# Step bunching under strain: the buried steps

The long-wavelength instability of a strained step train rests on the assumption that the energy depends only on the distances between surface steps. A coherent film on a vicinal substrate contains a second train: the substrate steps, buried at the interface. This page derives their effect and evaluates it for a model of In$_{0.1}$Ga$_{0.9}$As on vicinal GaAs(001).

## Where the assumption enters

Take an infinite train of straight steps of height $d$ and spacing $L$, descending towards $+x$. Two steps a distance $x$ apart have the energy per length $V=a_1\ln|x|+a_2/x^2$, with $a_1,a_2>0$. Displace step $m$ by $u_m=u\cos(mqL)$, where $0<qL\le\pi$. To first order in $u$, the force per length on it is $-Ku_m$, with

$$K=2\sum_{n=1}^\infty V''(nL)\,(1-\cos nqL).$$

A mode with $K<0$ lowers the energy and is unstable. With $p=qL(2\pi-qL)$, the Fourier series $\sum(1-\cos nqL)/n^2=p/4$ and $\sum(1-\cos nqL)/n^4=p^2/48$ give

$$K=\frac{a_1}{L^2}\left(-\frac p2+\frac{p^2}{4b}\right),\qquad b=\frac{a_1L^2}{a_2}.$$

Modes with $p<2b$ are unstable. For $q_cL\ll1$, where $p\approx2\pi qL$, this means

$$q<q_c=\frac{a_1L}{\pi a_2}.$$

The assumption enters through the factor $1-\cos nqL$. A rigid shift costs nothing, so $K$ vanishes as $q\to0$ and the term linear in $p$ decides its sign. An energy that depends on the position of each step adds a constant to $K$, which outweighs both terms at small enough $q$.

## The force from a buried step

We use these premises:

- Film and substrate are isotropic, with the same Young's modulus $E$ and Poisson ratio $\nu$. The misfit is a uniform dilatation $\varepsilon$, positive for a compressed film.
- The interface is sharp and keeps the substrate's steps, fixed at spacing $L$.
- To lowest order in the slope $d/L$, the two trains lie in parallel planes separated by the film thickness $t$.
- A surface step loads the crystal with a line force and no force dipole. The $a_2$ repulsion acts between surface steps alone.

The film stress has magnitude $E\varepsilon/(1-\nu)$, so a surface step exerts the force per length $f=E\varepsilon d/(1-\nu)$ along $+x$. Flamant's plane-strain solution for a tangential line force gives the trace of the stress (tension positive) at lateral distance $x$ and depth $z$:

$$\sigma_{kk}=-\frac{2(1+\nu)f}{\pi}\,\frac{x}{x^2+z^2}.$$

Misfitting material placed in this field has the interaction energy $-\varepsilon\sigma_{kk}$ per volume. Moving a second surface step by $\delta x$ adds film of cross-section $d\,\delta x$ at $z=0$ and costs $a_1\,\delta x/x$. This is the logarithmic term of $V$, with

$$a_1=\frac{2(1+\nu)E\varepsilon^2d^2}{\pi(1-\nu)}.$$

Moving a buried step by $\delta x$ removes the same cross-section of film at $z=t$. The energy changes by $-a_1x\,\delta x/(x^2+t^2)$, so a surface step and a buried step repel with the energy

$$W(x)=-\frac{a_1}{2}\ln(x^2+t^2).$$

## The corrected stability condition

A surface step at lateral offset $s$ from a buried one has the potential $U(s)=\sum_nW(s-nL)$, up to a constant. Write $\tau=2\pi t/L$ and $\varphi=2\pi s/L$. The partial-fraction series of the cotangent gives

$$U'(s)=-\frac{\pi a_1}{L}\,\frac{\sin\varphi}{\cosh\tau-\cos\varphi}.$$

This is the same for all steps of the regular train, so it does no work on displacements that conserve the amount of film. The curvature $U''$ adds to $K$:

$$K=\frac{a_1}{L^2}\left(g-\frac p2+\frac{p^2}{4b}\right),\qquad g=\frac{L^2U''}{a_1}=2\pi^2\,\frac{1-\cosh\tau\cos\varphi}{(\cosh\tau-\cos\varphi)^2}.$$

The unstable modes now lie between

$$p_\pm=b\left(1\pm\sqrt{1-4g/b}\right),\qquad q_\pm L=\pi-\sqrt{\pi^2-p_\pm}.$$

For $q_cL\ll1$, $|g|\ll b$ and $e^{-\tau}\ll1$, the **first correction** is

$$q_+\approx q_c\left(1-\frac gb\right),\qquad q_-\approx q_c\,\frac gb,\qquad g\approx-4\pi^2e^{-2\pi t/L}\cos\frac{2\pi s}{L}.$$

For $g<0$, the unstable band still reaches $q\to0$ and its upper edge rises. For $g>0$, the longest waves, $q<q_-$, are stable.

Midway between buried steps, at $s=L/2$, the full expression is $g=\pi^2/\cosh^2(\pi t/L)$. If $b\le\pi^2$, the minimum of $K$ lies at $p=b$, and every mode is stable when $g>b/4$. At this offset that holds for films thinner than

$$t_*=\frac L\pi\,\operatorname{arcosh}\frac{2\pi}{\sqrt b}.$$

## Size in the model film

We take $L$ = 6 nm and assume $E$ = 90 GPa, $\nu$ = 0.3, $\varepsilon$ = 0.007, $d$ = 0.3 nm and $a_2$ = 0.1 eV nm. The following numbers belong to this model.

The inputs give $a_1$ = 2.93 meV/nm and $b$ = 1.05. Without buried steps, the band ends at $qL$ = 0.356, for which the long-wave formula gives $q_cL$ = 0.336. With buried steps and $s=L/2$, the train is stable below $t_*$ = 4.77 nm. Thicker films have these band edges, calculated from the unexpanded roots:

| $t$ (nm) | $g$ | $q_-L$ | $q_+L$ | $g/b$ (%) |
|---|---|---|---|---|
| 5 | 0.208 | 0.0920 | 0.255 | 19.7 |
| 6 | 0.0734 | 0.0254 | 0.327 | 6.97 |
| 8 | 0.00907 | 0.00292 | 0.352 | 0.861 |
| 10 | 0.00112 | 3.56 × 10⁻⁴ | 0.355 | 0.106 |

The relative correction $g/b$ falls below one hundredth beyond $t$ = 7.86 nm. Its decay length is $L/2\pi$ = 0.955 nm, set by the terrace width.

Which modes are unstable at a given film thickness? The plot shows the two band edges against $t$ for $s=L/2$, $L$ = 6 nm and $b$ = 1.05, with the unstable modes lying between the curves. The band opens at a finite wave number at $t_*$ = 4.77 nm, and as the film thickens its lower edge falls towards zero while its upper edge approaches $qL$ = 0.356, the value without buried steps.

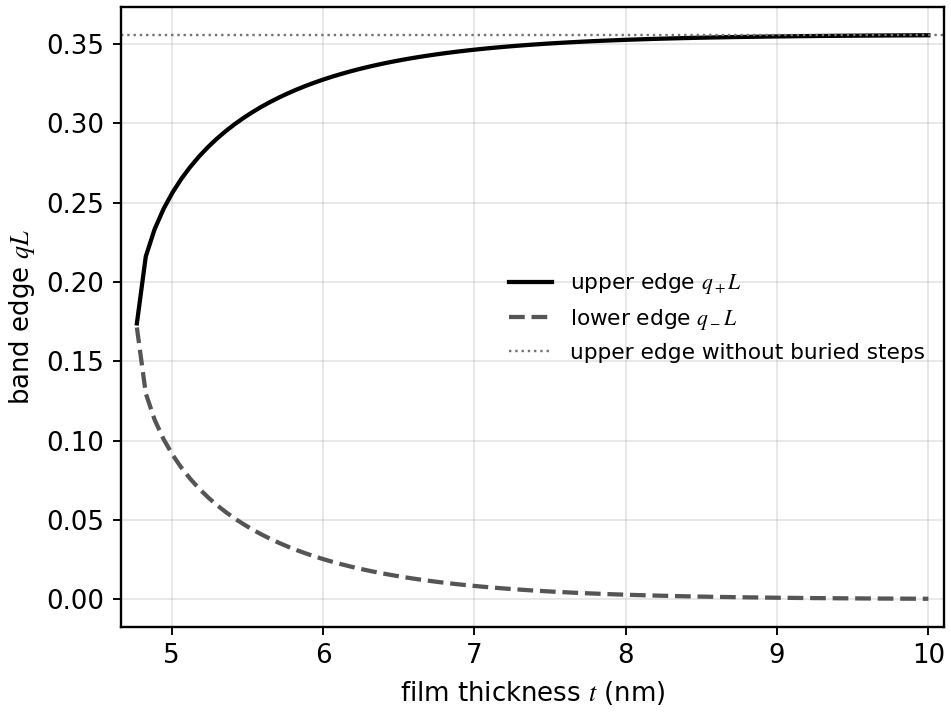

These values hold for a film at rest at the stated offset. Depositing one monolayer advances each step by $L$, which carries $s$ through a full period. Because $U'$ is periodic, $g$ averages to zero over that period at fixed $t$. During growth the buried steps therefore alternately oppose and assist bunching.